\section*{Geometry and conventions}

I model the top edge of a NAND floating gate as a quarter-cylinder of radius $r=5$~nm. Its axis is the $z$ direction and runs along the edge. An interpoly dielectric of thickness $t=12$~nm covers the edge concentrically, and the control gate begins at the radius $r+t$. The distance from the axis is $\rho$, so the dielectric fills $r<\rho<r+t$.

My premises are these.
\begin{enumerate}
\item Both gates are equipotential conductors.
\item The dielectric has one permittivity $\varepsilon$ and holds no charge.
\item The edge is long: no quantity depends on $z$, and the field has no $z$ component.
\item Inside the rounded sector the field is radial and depends on $\rho$ alone. The two straight sides of the sector are therefore field lines.
\end{enumerate}

I write $V$ for the floating-gate potential minus the control-gate potential and take $V>0$. The field $E(\rho)$ is then positive when it points outward. Reversing the sign of $V$ reverses the field everywhere and leaves every ratio of fields unchanged.

The same voltage across a flat dielectric of the same thickness gives the field $V/t$. The quantity I want is the enhancement factor at the floating-gate surface,
\begin{equation}
g=\frac{E(r)}{V/t},\qquad x=\frac{t}{r}.
\label{eq:def}
\end{equation}
Here $x=2.40$. For the voltage I take $V=6$~V, which makes the planar field $0.500$~V/nm. I also set an assumed ceiling of $E_{\max}=1$~V/nm on the surface field, and ask whether the edge stays below it.

\section*{Wrong attempt: a spherical flux law on a long edge}

\textbf{This section is wrong. Its result must not be used for the edge.}

I start from Gauss's law. The dielectric holds no charge, so the flux $\varepsilon E(\rho)A(\rho)$ through a surface concentric with the edge is the same at every $\rho$. For the area of that surface I write
\begin{equation}
A(\rho)=A(r)\left(\frac{\rho}{r}\right)^{2}
\qquad\mbox{(wrong)}.
\label{eq:faulty}
\end{equation}
Constant flux then gives the field
\begin{equation}
E_{\rm s}(\rho)=E_{\rm s}(r)\,\frac{r^{2}}{\rho^{2}}
\qquad\mbox{(wrong)}.
\label{eq:wrongfield}
\end{equation}
I integrate it across the dielectric and set the result equal to the applied voltage:
\begin{equation}
V=E_{\rm s}(r)\,r^{2}\left(\frac{1}{r}-\frac{1}{r+t}\right)
=E_{\rm s}(r)\,\frac{r\,t}{r+t}
\qquad\mbox{(wrong)}.
\label{eq:wrongV}
\end{equation}
Solving for the surface field and dividing by $V/t$ leaves
\begin{equation}
g_{\rm s}=\frac{r+t}{r}=1+\frac{t}{r}
\qquad\mbox{(wrong for the edge)}.
\label{eq:wrongg}
\end{equation}
With the dimensions above, the wrong factor is $g_{\rm s}=3.40$ and the wrong surface field is $1.70$~V/nm. This lies above the assumed ceiling, so the attempt ends with the verdict that the edge fails at $6$~V. That verdict is wrong too.

\section*{The symptom}

The voltage does not expose the mistake. Equation~(\ref{eq:wrongV}) fixes the amplitude of $E_{\rm s}$ so that its integral across the dielectric equals $V$, and any other radial profile could be scaled to pass the same test. I need a test of the profile itself.

I take a closed surface around a piece of the dielectric: the sector of opening angle $\theta$, of length $L$ along the edge, between the two gate surfaces. It has six faces.
\begin{itemize}
\item The two straight sides contain the radial direction, so a radial field passes no flux through them.
\item The two end faces are normal to $z$, and the field has no $z$ component, so they pass no flux either.
\item The inner curved face has area $\theta L r$.
\item The outer curved face has area $\theta L(r+t)$.
\end{itemize}
The enclosed charge is zero. The flux that enters through the inner curved face must therefore leave through the outer one. For the field of equation~(\ref{eq:wrongfield}) I find instead
\begin{equation}
\frac{\mbox{flux out}}{\mbox{flux in}}
=\frac{(r+t)\,E_{\rm s}(r+t)}{r\,E_{\rm s}(r)}
=\frac{r+t}{r}\,\frac{r^{2}}{(r+t)^{2}}
=\frac{r}{r+t}.
\label{eq:symptom}
\end{equation}
In this geometry the ratio is $0.294$ where it should be 1. A share of $70.6$\,\% of the flux disappears inside a dielectric that was declared free of charge.

The local form of Gauss's law says the same at each point. For a radial field that does not depend on $z$ or on the angle, the divergence is $\rho^{-1}\,d(\rho E)/d\rho$. Applied to the wrong field, it gives
\begin{equation}
\frac{1}{\rho}\frac{d}{d\rho}\bigl(\rho E_{\rm s}\bigr)
=-\frac{E_{\rm s}}{\rho}.
\label{eq:div}
\end{equation}
The field $E_{\rm s}$ would thus need a space-charge density $-\varepsilon E_{\rm s}/\rho$ throughout the dielectric. This contradicts premise 2. The negative charge would terminate the field lines that go missing in equation~(\ref{eq:symptom}).

\section*{The faulty line}

The faulty line is equation~(\ref{eq:faulty}). An area that grows as $\rho^{2}$ belongs to a surface that stretches in two directions as $\rho$ grows, which is what a patch of a sphere does. A patch concentric with a long edge stretches along the arc, while its length $L$ along $z$ stays fixed. Its area is
\begin{equation}
A(\rho)=\theta L\,\rho=A(r)\,\frac{\rho}{r}.
\label{eq:area}
\end{equation}
Gauss's law, the integration and the division by $V/t$ were sound steps. They carried the wrong exponent from equation~(\ref{eq:faulty}) to the end.

\section*{Mended derivation}

I put the area of equation~(\ref{eq:area}) into the condition of constant flux. The factors $\varepsilon$, $\theta$ and $L$ cancel, and what remains is
\begin{equation}
\rho E(\rho)=r E(r),
\qquad
E(\rho)=E(r)\,\frac{r}{\rho}.
\label{eq:field}
\end{equation}
The voltage is the integral of this field from the floating gate to the control gate:
\begin{equation}
V=\int_{r}^{r+t}E(\rho)\,d\rho
=r E(r)\int_{r}^{r+t}\frac{d\rho}{\rho}
=r E(r)\ln\left(1+\frac{t}{r}\right).
\label{eq:V}
\end{equation}
I solve for the surface field,
\begin{equation}
E(r)=\frac{V}{r\ln(1+t/r)},
\label{eq:surface}
\end{equation}
and divide by $V/t$. The enhancement factor of the edge is
\begin{equation}
g_{\rm c}=\frac{t/r}{\ln(1+t/r)}=\frac{x}{\ln(1+x)}.
\label{eq:g}
\end{equation}
The permittivity has dropped out, because one homogeneous dielectric fills the whole gap.

For the given edge the factor is $g_{\rm c}=1.96$, and the surface field is $0.981$~V/nm. This is below the assumed ceiling of $1$~V/nm. The mended derivation therefore reverses the verdict of the wrong attempt: at $6$~V the model edge passes.

\subsection*{Checks on the mended result}

\textit{Flux.} Equation~(\ref{eq:field}) makes $\rho E$ constant. The flux ratio that exposed the wrong field is now 1, and the divergence vanishes at every $\rho$ in the dielectric.

\textit{Energy.} The field energy per unit length in a sector of angle $\theta$ is
\begin{equation}
\int_{r}^{r+t}\frac{\varepsilon E^{2}}{2}\,\theta\rho\,d\rho
=\frac{\varepsilon\theta V^{2}}{2\ln(1+t/r)}.
\label{eq:energy}
\end{equation}
The charge per unit length on the floating-gate arc is $\varepsilon E(r)\,\theta r=\varepsilon\theta V/\ln(1+t/r)$. Half the product of this charge and $V$ equals the right-hand side of equation~(\ref{eq:energy}), as the energy of a capacitor must.

\textit{Shell count.} I cut the dielectric into twelve concentric shells of equal thickness and treat each as a flat capacitor with the area at its middle radius. The shells are in series and carry the same flux, so the voltage across each is proportional to its thickness divided by its middle radius. Adding the twelve voltages replaces the logarithm by a sum, and the factor comes out as $1.964$ against $1.961$ from equation~(\ref{eq:g}). The two differ by $0.12$\,\%.

\textit{Bounds.} For $x>0$ the logarithm satisfies
\begin{equation}
\frac{x}{1+x}<\ln(1+x)<x,
\label{eq:bounds}
\end{equation}
because all three expressions vanish at $x=0$ and their derivatives, $1/(1+x)^{2}$, $1/(1+x)$ and $1$, stand in the same order. Dividing $x$ by each member gives $1<g_{\rm c}<1+x$. The edge factor lies between the planar value and the spherical one for every radius and thickness.

\subsection*{What premise 4 contributes}

The rounded sector adjoins flat faces of the gate, and I check whether the radial field follows from that geometry. At mid-gap above a flat face, a uniform field gives a potential of one half of $V$, measured from the control gate. At mid-gap in the sector, equation~(\ref{eq:field}) gives
\begin{equation}
\frac{\phi(r+t/2)}{V}=1-\frac{\ln(1+x/2)}{\ln(1+x)},
\label{eq:mid}
\end{equation}
which is $0.356$ here. The two potentials disagree on the plane that the regions share, so a uniform field and a radial field cannot both hold right up to that plane. Premise 4 is therefore a separate assumption of the model. The factor $g_{\rm c}$ belongs to a sector whose straight sides are field lines, or to a complete coaxial cylinder.

Dropping premise 4 would not rescue the wrong attempt. Equation~(\ref{eq:wrongfield}) describes a radial field as well, and equation~(\ref{eq:div}) shows that such a field cannot exist in a charge-free dielectric along a long edge.

\section*{One formula for both shapes}

To keep the exponent in view, I write the area as $A\propto\rho^{n}$. Constant flux gives $E(\rho)=E(r)(r/\rho)^{n}$, and the voltage condition gives
\begin{equation}
g_{n}=\frac{t}{\displaystyle\int_{r}^{r+t}\left(\frac{r}{\rho}\right)^{n}d\rho}.
\label{eq:gn}
\end{equation}
The exponent $n$ counts the directions in which the surface is curved with radius $r$:
\begin{itemize}
\item $n=0$ is a flat face, with $g_{0}=1$;
\item $n=1$ is a long edge, with $g_{1}=x/\ln(1+x)$;
\item $n=2$ is a spherically rounded corner with a radial field, with $g_{2}=1+x$.
\end{itemize}
The formula of the wrong attempt is thus correct for $n=2$. The slip was to apply it where $n=1$.

For a dielectric that is thin compared with the radius, I expand the integrand to first order in $(\rho-r)/r$. The integral becomes $t-nt^{2}/(2r)$, and
\begin{equation}
g_{n}=1+\frac{n}{2}\,x+O(x^{2}).
\label{eq:thin}
\end{equation}
In this limit the spherical formula doubles the excess of the edge factor over 1. This gives me a quick test for any proposed edge formula: its first-order coefficient in $t/r$ must be one half.

\section*{Size of the error}

The ratio of the wrong factor to the right one is
\begin{equation}
\frac{g_{\rm s}}{g_{\rm c}}=\frac{(1+x)\ln(1+x)}{x}.
\label{eq:ratio}
\end{equation}
Its derivative with respect to $x$ is $[x-\ln(1+x)]/x^{2}$, which is positive by equation~(\ref{eq:bounds}). The relative error therefore grows when the dielectric becomes thicker at fixed radius, and also when the edge becomes sharper at fixed thickness.

For $r=5$~nm and $t=12$~nm the ratio is $1.73$. The slip overstates the surface field by $73.4$\,\%.

The same ratio enters the voltage budget. The voltage at which the surface field reaches the assumed ceiling is
\begin{equation}
V_{\max}=\frac{E_{\max}\,t}{g},
\label{eq:vmax}
\end{equation}
so an overstated factor understates the permitted voltage. The results side by side are:

\begin{center}
\begin{tabular}{lcc}
\hline
Quantity & Spherical (wrong) & Cylindrical \\
\hline
Enhancement factor $g$ & 3.40 & 1.96 \\
Surface field at 6 V (V/nm) & 1.70 & 0.981 \\
$V_{\max}$ for the assumed ceiling (V) & 3.53 & 6.12 \\
\hline
\end{tabular}
\end{center}

The slip also distorts a choice of radius. Suppose I keep the thickness at $12$~nm and require an enhancement factor of $1.5$. The spherical formula asks for $r=t/(g-1)$, which is $24$~nm. For the edge I must solve
\begin{equation}
\frac{x}{\ln(1+x)}=g,\qquad r=\frac{t}{x}.
\label{eq:radius}
\end{equation}
The left-hand side increases with $x$, since its derivative is $[\ln(1+x)-x/(1+x)]/\ln^{2}(1+x)$ and equation~(\ref{eq:bounds}) makes the numerator positive. There is thus one positive root, $x=1.14$, and the required radius is $10.5$~nm. The wrong formula demands more than twice the radius that the edge needs.

The cylindrical curve falls to the required factor of 1.5 at a radius of 10.5 nm, while the spherical curve stays above it until 24 nm, and the gap between the two curves widens as the edge becomes sharper. Plotted are the enhancement factors $g_{\rm c}$ and $g_{\rm s}$ against the radius $r$, with the dielectric thickness held at $t=12$~nm.

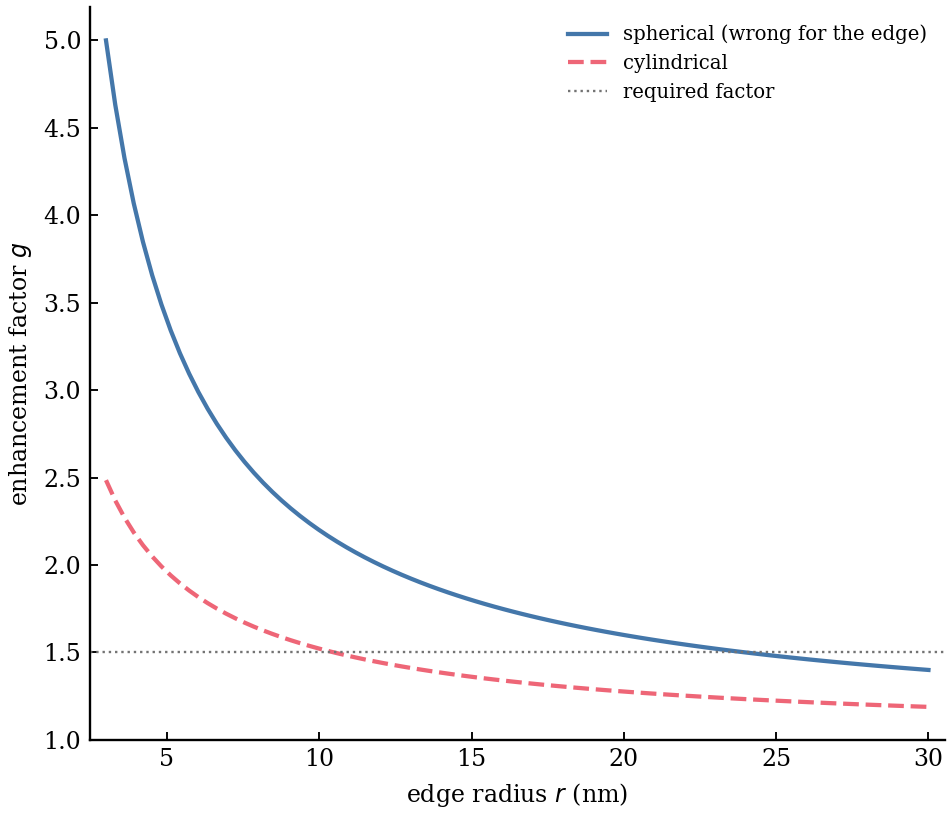

For the long edge I therefore keep equation~(\ref{eq:g}): the surface field is $1.96$ times the planar value, and the factor $3.40$ belongs to a spherical corner of the same radius and dielectric thickness.